Four semicircles stand on a horizontal baseline whose scale, in eV, counts upward both ways from 0. Each runs from $t_c$ on the right to $t_1t_2/t_c$ on the left: dashed blue from 0.5 to 2, thick black from 1 to 1, yellow from 2 to 0.5, dash-dotted red from 4 to 0.25. All four cross at one point directly above 0. A dot marks each centre, and a straight radius joins it to the crossing. The black radius is vertical and labelled $h$; the yellow one, slanted, is labelled $r$.

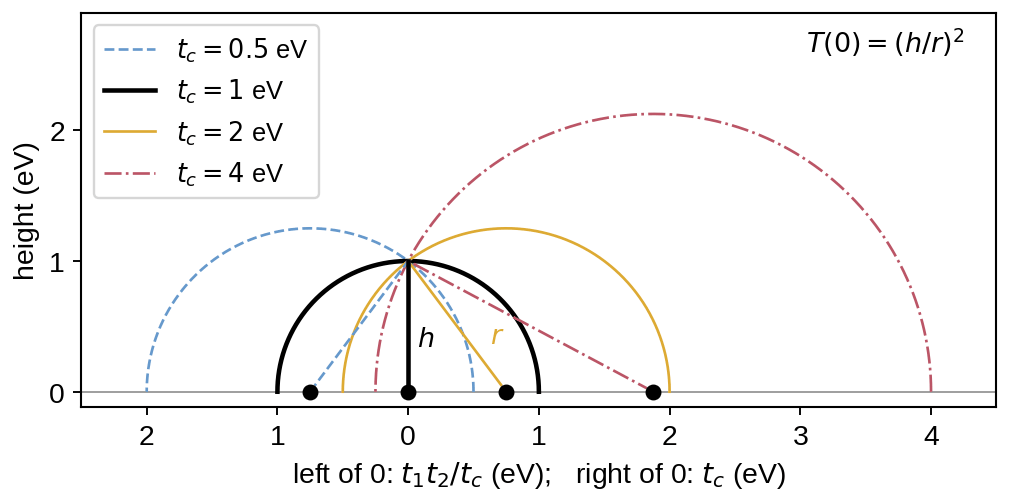

The model is two semi-infinite tight-binding chains, without interactions and with equal site energies, with hoppings $t_1=2$ eV and $t_2=0.5$ eV, joined by one bond $t_c$. At the band centre, the exact transmission probability is $T(0)=(h/r)^2$.

The shared height is $h=\sqrt{t_1t_2}$, so only the radius matters. Blue and yellow are mirror images and transmit equally: $1/1.25^2=0.64$. Only the black arc has its summit at the crossing, so $r=h$ and transmission is perfect. For the red bond, take the summit height and square its inverse.

Now draw $t_c=3$ eV. The left end falls at $1/3$, the radius is $5/3$, and $T(0)=9/25=0.36$. Reflecting this arc about 0 gives the weak bond that transmits equally well: $1/3$ eV.